**Question.** I am looking at magnonic logic in which a bit is stored in the phase of a spin wave, so distances along the circuit are counted in wavelengths. My waves precess circularly and obey $\omega=\omega_0+Dk^2$ with $\omega_0\ge 0$. Does Gilbert damping $\alpha$ cap the number of wavelengths that fit into one amplitude decay length, whatever the stiffness $D$ is? If so, how is the cap derived, and what does it give for Permalloy exchange waves with $\alpha=0.008$?

---

**Answer.** Yes. Let $L$ be the distance over which the amplitude falls by a factor $e$, and $\lambda$ the wavelength. To leading order in small $\alpha$,

$$\frac{L}{\lambda}=\frac{Dk^2}{\pi\alpha\,\omega}\le\frac{1}{\pi\alpha}.$$

The stiffness drops out of the cap because $Dk^2$ is a part of $\omega$, and a part of a sum of nonnegative terms cannot exceed the sum. The derivation below solves the linearised equation of motion for any $\alpha>0$ and then takes the limit of small damping.

## 1. Premises and conventions

1. The magnetisation is $M_s\mathbf m(x,t)$ with $|\mathbf m|=1$. It varies along $x$ alone, and in equilibrium $\mathbf m=\hat{\mathbf z}$.
2. The effective field, in tesla, consists of a uniform static field $B_i\hat{\mathbf z}$ and the exchange field. $B_i$ is the net internal field, with any static demagnetising and anisotropy contributions included. The dynamic dipolar field is set to zero, and so is any anisotropy that would distinguish $x$ from $y$.
3. The exchange energy density is $A\,|\partial_x\mathbf m|^2$. Varying it with respect to $M_s\mathbf m$ gives the exchange field $\frac{2}{M_s}\,A\,\partial_x^2\mathbf m$.
4. The motion follows the Landau–Lifshitz–Gilbert equation with $\gamma>0$ and constant $\alpha>0$:

$$\partial_t\mathbf m=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\partial_t\mathbf m .$$

5. The precession angle is small, so terms of second order in $m_x,m_y$ are dropped.
6. A source at $x=0$ drives a circular wave at a real angular frequency $\omega>\omega_0$. The guide extends to $x\to+\infty$ without reflections.

I write $\omega_0=\gamma B_i\ge 0$ and $D=(2\gamma/M_s)A>0$. The decay length $L$ refers to amplitude. Power goes as the amplitude squared, so its decay length is $L/2$.

## 2. From the vector equation to one complex equation

Since $m_z=\sqrt{1-m_x^2-m_y^2}$, the deviation of $m_z$ from 1 is of second order. To first order we may therefore set $m_z=1$ and drop the derivatives of $m_z$. With $\gamma\mathbf B=(D\,\partial_x^{2}m_x,\;D\,\partial_x^{2}m_y,\;\omega_0)$, the two transverse components become

$$\partial_t m_x=-\omega_0m_y+D\,\partial_x^{2}m_y-\alpha\,\partial_t m_y,$$

$$\partial_t m_y=\omega_0m_x-D\,\partial_x^{2}m_x+\alpha\,\partial_t m_x .$$

Add $i$ times the second line to the first and define $\psi=m_x+im_y$. Because $-m_y+im_x=i\psi$, every term on the right combines into $\psi$:

$$\partial_t\psi=i\left(\omega_0-D\,\partial_x^2\right)\psi+i\alpha\,\partial_t\psi .$$

Collecting the time derivatives gives

$$(1-i\alpha)\,\partial_t\psi=i\left(\omega_0-D\,\partial_x^2\right)\psi. \tag{1}$$

For $\alpha=0$, the trial solution $\psi\propto e^{i(\omega t-kx)}$ yields $\omega=\omega_0+Dk^2$, the dispersion in the question. At fixed $x$ the modulus $|\psi|$ is then constant in time while the phase advances uniformly, which is circular precession.

## 3. A driven wave has a complex wavenumber

The source fixes a real $\omega$, so the damping must appear in space. Insert $\psi\propto e^{i(\omega t-kx)}$ with complex $k=q-i\kappa$ into (1):

$$\omega(1-i\alpha)=\omega_0+Dk^2. \tag{2}$$

The wave has the form

$$\psi\propto e^{-\kappa x}\,e^{i(\omega t-qx)},$$

so $\lambda=2\pi/q$ and $L=1/\kappa$. Since $k^2=q^2-\kappa^2-2iq\kappa$, the real and imaginary parts of (2) are

$$D(q^2-\kappa^2)=\omega-\omega_0,\qquad 2Dq\kappa=\alpha\omega. \tag{3}$$

The second relation says that $q$ and $\kappa$ have the same sign. A wave that stays bounded for $x\to+\infty$ needs $\kappa>0$, hence $q>0$: the phase fronts move away from the source as the amplitude falls.

## 4. Wavelengths per decay length

Define $N=L/\lambda=q/(2\pi\kappa)$. The imaginary part in (3) gives $\kappa=\alpha\omega/(2Dq)$, and therefore

$$N=\frac{Dq^2}{\pi\alpha\,\omega}. \tag{4}$$

No expansion in $\alpha$ has been made here, provided $q$ is the real part of the wavenumber of the damped wave. That $q$ depends on $\alpha$ itself, so one more step is needed to express $N$ through the frequency.

Let

$$s=\frac{\omega-\omega_0}{\omega},\qquad 0<s\le 1,$$

where the upper limit follows from $\omega_0\ge0$. Thus $s$ is the exchange share of the frequency. Divide the real part in (3) by the imaginary part and write $r=q/\kappa$:

$$\frac12\left(r-\frac1r\right)=\frac{s}{\alpha}\quad\Longrightarrow\quad r^2-\frac{2}{\alpha}\,s\,r-1=0 .$$

The product of the two roots is $-1$, so one root is positive, and it is the one we need:

$$r=\frac{s+\sqrt{s^2+\alpha^2}}{\alpha}.$$

With $N=r/(2\pi)$,

$$\boxed{\,N=\frac{s+\sqrt{s^2+\alpha^2}}{2\pi\alpha}\,} \tag{5}$$

The stiffness has disappeared. It sets the scale of $\lambda$ and of $L$, but it scales both in the same way at fixed $\omega$, $\omega_0$ and $\alpha$.

## 5. Small damping and the cap

Let $k_0=\sqrt{(\omega-\omega_0)/D}$ be the wavenumber of the undamped wave at the same frequency, so that $s=Dk_0^2/\omega$. For $\alpha\to0$ at fixed $s$, the square root in (5) tends to $s$, and the leading term is

$$N_0=\frac{s}{\pi\alpha}=\frac{Dk_0^2}{\pi\alpha\,\omega}. \tag{6}$$

Since $s\le1$,

$$N_0\le\frac1{\pi\alpha}. \tag{7}$$

The error of (6) can be bounded. Because $\sqrt{s^2+\alpha^2}-s=\alpha^2/(\sqrt{s^2+\alpha^2}+s)\le\tfrac{1}{2}\alpha^2/s$,

$$0\le N-N_0\le\frac{\alpha}{4\pi s}.$$

Relative to $N_0$ the error is at most $\tfrac{1}{4}(\alpha/s)^2$. "Small damping" in (6) therefore means $\alpha\ll s$.

For finite $\alpha$ the cap itself shifts a little. Expression (5) increases with $s$, so its largest value belongs to $s=1$:

$$N\le N_{\max}=\frac{1+\sqrt{1+\alpha^2}}{2\pi\alpha}\le\frac{1}{\pi\alpha}\left(1+\frac{\alpha^2}{4}\right). \tag{8}$$

The last step uses $\sqrt{1+\alpha^2}\le1+\alpha^2/2$. So $1/(\pi\alpha)$ is the leading term of the cap, and the finite-damping cap exceeds it by a relative amount of at most $\alpha^2/4$.

For $\omega_0=0$ the value $N_{\max}$ is attained at every frequency. For $\omega_0>0$ it is approached as $\omega/\omega_0\to\infty$ within the model, since then $s\to1$.

## 6. Cross-check in time, and where the factor of two comes from

Now prepare a wave with real $k$ and let it decay in time. Put $\Omega_k=\omega_0+Dk^2$. Equation (1) with $\psi\propto e^{i(\tilde\omega t-kx)}$ gives

$$\tilde\omega=\frac{\Omega_k}{1-i\alpha}=\frac{\Omega_k(1+i\alpha)}{1+\alpha^2}.$$

The oscillation frequency is $\omega_r=\Omega_k/(1+\alpha^2)$, and the amplitude decays as $e^{-\Gamma t}$ with

$$\Gamma=\alpha\,\omega_r .$$

The number of precession periods in one amplitude lifetime is therefore $\omega_r/(2\pi\Gamma)=1/(2\pi\alpha)$, which is half of the spatial cap.

The missing factor comes from the two velocities of the wave. The phase velocity is $v_p=\omega_r/k$ and the group velocity is $v_g=d\omega_r/dk=2Dk/(1+\alpha^2)$, so

$$\frac{v_g}{v_p}=\frac{2Dk^2}{\omega_0+Dk^2}\le2 .$$

During its amplitude lifetime a narrow-band packet moves a distance $v_g/\Gamma$. Measured in wavelengths, this is

$$\frac{v_g}{\Gamma\lambda}=\frac{v_g}{v_p}\,\frac{1}{2\pi\alpha}=\frac{Dk^2}{\pi\alpha\,\Omega_k}, \tag{9}$$

in agreement with (6). A quadratic dispersion without a gap carries energy at twice the phase velocity, and this turns $1/(2\pi\alpha)$ periods into $1/(\pi\alpha)$ wavelengths.

The same calculation explains the condition $\omega_0\ge0$. If $\omega_0$ were negative, the uniform mode $k=0$ would have $\Omega_0=\omega_0<0$. Its factor $e^{-\Gamma t}$ would then grow with time, and the state $\mathbf m=\hat{\mathbf z}$ on which the linearisation rests would be unstable. The share $s$ would also exceed 1, so the step from (6) to (7) would fail.

## 7. What the cap means for a logic circuit

**Path budget.** After a path of $n$ wavelengths the amplitude is multiplied by $e^{-n/N}$. If a gate needs at least a fraction $\rho<1$ of the launched amplitude, with no amplification on the way, then

$$n\le N\ln\frac1\rho\le N_{\max}\ln\frac1\rho. \tag{10}$$

Shrinking the wavelength makes the circuit smaller, but it does not lift the right-hand limit: $N_{\max}$ contains neither $\lambda$ nor $D$.

**Incomplete cancellation.** Suppose a wave is split equally into two arms and recombined with equal weights. One arm has length $d$, the other $d+\lambda/2$. The extra half wavelength reverses the phase and multiplies the amplitude by $e^{-(1/2)/N}$. Compared with two arms of equal length $d$, whose waves add in phase, the output amplitude is

$$C=\frac{1-e^{-(1/2)/N}}{2}\ge\frac{1-e^{-(1/2)/N_{\max}}}{2}. \tag{11}$$

The inequality holds because $C$ decreases as $N$ grows. With equal splitting and equal weights, a logical zero made by a half-wave delay therefore has a floor set by the damping.

**Count versus distance.** For $\omega_0>0$ the share $s=1-\omega_0/\omega$ rises with frequency, and the count $N$ rises with it. The decay length behaves differently. To leading order in $\alpha$,

$$L_0=N_0\,\frac{2\pi}{k_0}=\frac{2\sqrt{D(\omega-\omega_0)}}{\alpha\,\omega}.$$

For $\omega_0>0$, the derivative of $(\omega-\omega_0)/\omega^2$ is $(2\omega_0-\omega)/\omega^3$. It is positive below $\omega=2\omega_0$ and negative above, so $L_0$ has its maximum there:

$$L_{0,\max}=\frac1\alpha\sqrt{\frac{D}{\omega_0}}\quad\text{at}\quad\omega=2\omega_0. \tag{12}$$

At this frequency $s=1/2$, and $N_0$ is half of its cap. Going higher in frequency gains wavelengths per decay length and loses distance, because $\lambda$ shrinks faster than $N_0$ grows.

## 8. Numbers for your case

Take your $\alpha=0.008$ and a drive frequency $\omega/2\pi=20$ GHz. The cap needs nothing else. For the actual lengths I use a model film magnetised along its normal, with these assumed parameters:

| assumed parameter | value |
|---|---|
| exchange constant $A$ | 10⁻¹¹ J/m |
| saturation magnetisation $M_s$ | 8 × 10⁵ A/m |
| net internal field $B_i$ | 0.1 T |
| $g$ factor, with $\gamma=g\mu_B/\hbar$ | 2 |

The lengths below are results of this model, not measured properties of Permalloy.

**Dispersion.** The parameters give $D=(2\gamma/M_s)A=4.40 \times 10^{-6}$ m²/s and $\omega_0/2\pi=2.80$ GHz. The exchange share of the frequency is $s=0.860$.

**Wavelength.** Adding $q^2-\kappa^2=s\omega/D$ to $q^2+\kappa^2=(\omega/D)\sqrt{s^2+\alpha^2}$, the modulus of $k^2$, gives

$$q=\sqrt{\frac{\omega}{2D}\left(s+\sqrt{s^2+\alpha^2}\right)},$$

hence $\lambda=2\pi/q=40.1$ nm.

**Decay.** From $L=2Dq/(\alpha\omega)$ the amplitude decay length is 1.37 µm. The results in units of the wavelength are:

| quantity | value |
|---|---|
| $N=L/\lambda$ from (5) | 34.22 |
| small-damping value $N_0$ from (6) | 34.22 |
| small-damping cap $1/(\pi\alpha)$ | 39.79 |
| relative excess of $N_{\max}$ over that cap | 1.6 × 10⁻⁵ |

**Circuit.** If a gate must receive at least a fraction $\rho=0.1$ of the launched amplitude, (10) allows a path of 78.8 wavelengths at this frequency, and no more than 91.6 at any frequency. The half-wave cancellation of (11) leaves a relative amplitude of 0.00725.

**Reach.** The longest leading-order decay length, from (12), is 1.98 µm at 5.60 GHz. That is farther than at the chosen drive frequency, but it holds just 19.9 wavelengths. For $\alpha=0.008$ the count per amplitude decay length thus stays below the cap of 39.8 wavelengths at both frequencies.

The count $N$ climbs towards its cap as the frequency rises, while the decay length $L$ peaks near $\omega=2\omega_0$ and then falls. The curves show $N$ from (5) as a fraction of $1/(\pi\alpha)$ and $L=2Dq/(\alpha\omega)$ as a fraction of $L_{0,\max}$, against the drive frequency. The damping is held at $\alpha=0.008$ and the internal field at $B_i=0.1$ T, with the other parameters of the model film unchanged.

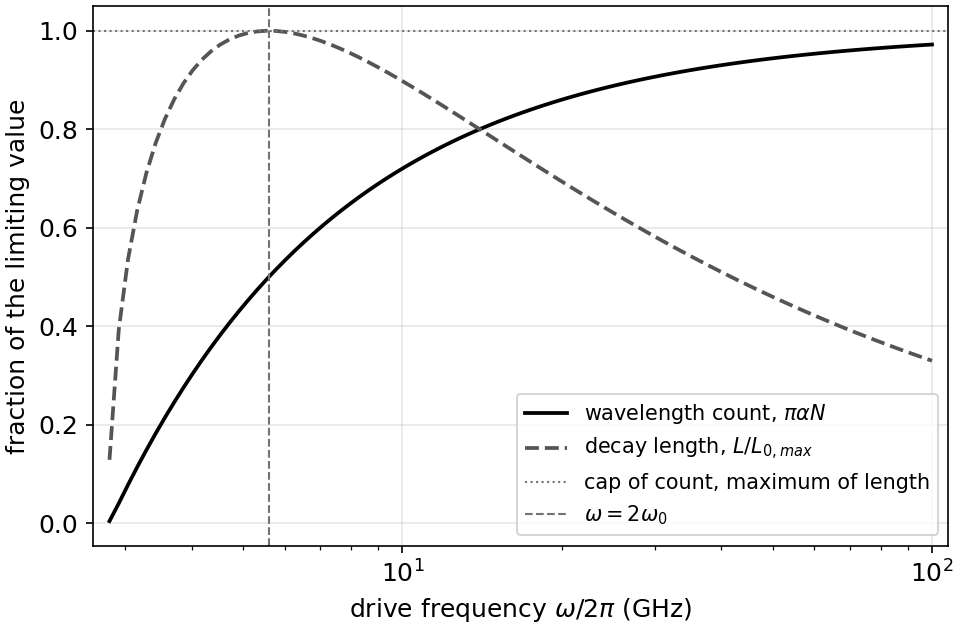

